# Solution key: Morse inequalities for the LA branch of an fcc crystal, and the assumption of smoothness

**Conventions.** The LA branch is the highest of the three acoustic sheets. A critical point has index $k$ if the Hessian has $k$ negative eigenvalues, and $n_k$ counts smooth nondegenerate critical points of index $k$ in one Brillouin zone, a 3-torus. Coordinates are $(x,y,z)=\mathbf q\,a/2$ with cubic lattice constant $a$, so X is $(\pi,0,0)$, L is $(\pi/2,\pi/2,\pi/2)$ and W is $(\pi,\pi/2,0)$.

## (a) Where smoothness enters

Raise a level $s$ and follow the set $\omega^2\le s$. By the Morse lemma, which needs a smooth branch, passing an index-$k$ point attaches one $k$-cell. The torus has Betti numbers 1, 3, 3, 1, hence, if all critical points are nondegenerate,

$$\sum_k n_k t^k=(1+t)^3+(1+t)R(t),$$

where $R$ has nonnegative coefficients. This gives $n_0\ge1$, $n_1-n_0\ge2$, $n_2-n_1+n_0\ge1$ and $n_0-n_1+n_2-n_3=0$, so at least 1, 3, 3, 1 points.

**Cu breaks the premise at Γ.** If $\omega^2$ were smooth there, its leading term would be a quadratic form, which cubic symmetry makes isotropic. With density $\rho$ and longitudinal speed $v$, $\rho v^2=C_{11}$ along [100] and $(C_{11}+2C_{12}+4C_{44})/3$ along [111]. The room-temperature constants listed by Blaschke, $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa, give 168.3 and 237.8 GPa, a ratio of 1.41. The highest $\rho v^2$ is at least $(C_{11}+2C_{44})/3>0$ in every direction, so Γ is still a minimum, with balls as sublevel sets.

## (b) The correction

For the rest of the zone, assume a model fcc crystal with central nearest-neighbour springs $K$ and atomic mass $M$. The counts below are the model's. With $\Omega=(M/K)\,\omega^2/2$, $c_i=\cos x_i$ and $s_i=\sin x_i$, $\Omega$ is the highest eigenvalue of

$$D_{ii}=2-c_i(c_j+c_k),\qquad D_{ij}=s_is_j .$$

**Singular set.** $D$ is a diagonal matrix $\mathrm{diag}(d_i)$ plus $ss^T$. If $\Omega$ is degenerate, its eigenspace contains a vector $v\perp s$, so $d_i=\Omega$ wherever $v_i\neq0$. Since $D_{ii}=d_i+s_i^2\le\Omega$, it follows that $s_i=0$. Take $i=z$; a reciprocal-lattice translation makes $c_z=1$. The $z$ mode then decouples with $\Omega=2-c_x-c_y$, and the $xy$ block must share this eigenvalue:

$$\det(D_{xy}-\Omega)=-(1-c_x)(1-c_y)(1+c_x+c_y)=0 .$$

If $c_x=1$, the block has diagonal element $D_{yy}-\Omega=1-c_y$, which must not be positive. This leaves Γ; $c_y=1$ is the same. Otherwise $c_x+c_y=-1$, where the eigenvalues are $3,\,3,\,2-2c_xc_y$ with $c_xc_y\ge0$.

This closed curve and its two cubic partners form a network $N$ at the constant level $\Omega=3$. Each curve passes through four W points and each of the six W points lies on two curves. So $N$ is a connected graph with 6 vertices and 12 edges, and has $12-6+1=7$ independent loops.

**$N$ is a minimum.** With $e_1=c_x+c_y+c_z$ and $e_2=c_xc_y+c_yc_z+c_zc_x$,

$$\det(3-D)=e_1^2e_2-4s_x^2s_y^2s_z^2 .$$

On $N$, $e_1=0$ and therefore $e_2<0$. Near $N$ the determinant is thus not positive, whereas $\Omega<3$ would make it positive. Hence $\Omega\ge3$, with equality on $N$ alone.

The two upper curves cross at $\Omega=3$, and there the highest eigenvalue has a minimum with a kink instead of a smooth one. Plotted are the three eigenvalues of $D$ along the line $(x,x,0)$, which meets $N$ at $x=2\pi/3$.

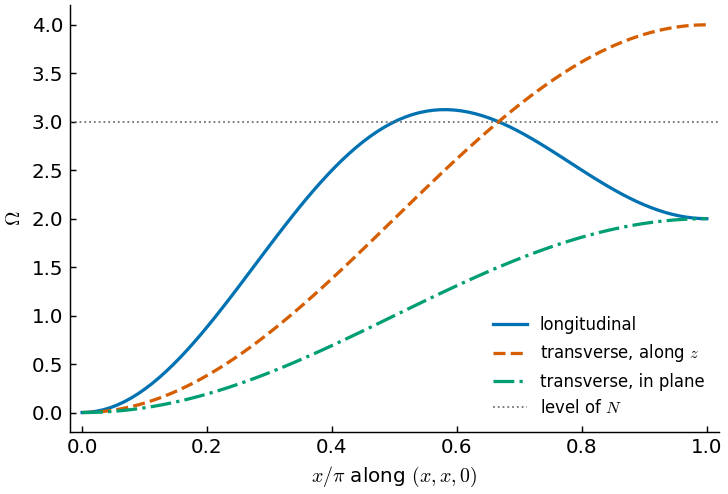

**Corrected relation.** Γ adds a component with polynomial $1$. Because $\Omega$ is semialgebraic in $c_i,s_i$, the new component at level 3 retracts onto $N$ and adds $1+7t$. If all smooth critical points are nondegenerate,

$$\sum_k n_kt^k+1+(1+7t)=(1+t)^3+(1+t)R(t).$$

At $t=-1$:

$$\boxed{n_0-n_1+n_2-n_3=5}$$

## (c) Size in the fcc setting

The alternating sum changes from 0 to 5: Γ contributes $-1$ and the network through W contributes $+6$. The critical points listed below are consistent with it.

| Smooth points | $\Omega$ | Index | Number |
|---|---|---|---|
| X | 4 | 3 | 3 |
| L | 4 | 3 | 4 |
| $(x,x,0)$ type, $c_x=-1/4$ | 25/8 | 1 | 12 |
| $(x,y,y)$ type, between X and L | 3.51 | 2 | 24 |

- **X:** the second derivatives are $-2,-1,-1$.
- **L:** the Hessian has diagonal elements $-4/3$ and off-diagonal elements $-2/3$, so it is negative definite.
- **$(x,x,0)$:** here $\Omega=3-c_x-2c_x^2$. The second derivatives along $(1,1,0)$, $(1,-1,0)$ and $(0,0,1)$ are $-15/4$, $3/4$ and $23/4$.
- **$(x,y,y)$:** put $c_x=rc_y$ and $B=c_y^2$. Stationarity gives $B=(5-4r-3r^2)/(4-6r)$ and $\Omega=1+r^2-2rB$. The eigenvalue condition is
$$(1-r^2)\,[2-r^2-B(2-r)]=2(1-r^2B)(1-B).$$
Its root between $-6/5$ and $-11/10$ is $r=$ −1.150, with $c_y=\sqrt B=$ 0.719. The Hessian eigenvalues are −2.20, −0.738 and 2.00.

The sum is $0-12+24-7=5$, and the full relation holds with $R=1+15t+6t^2$. Any further smooth critical points must cancel in the alternating sum.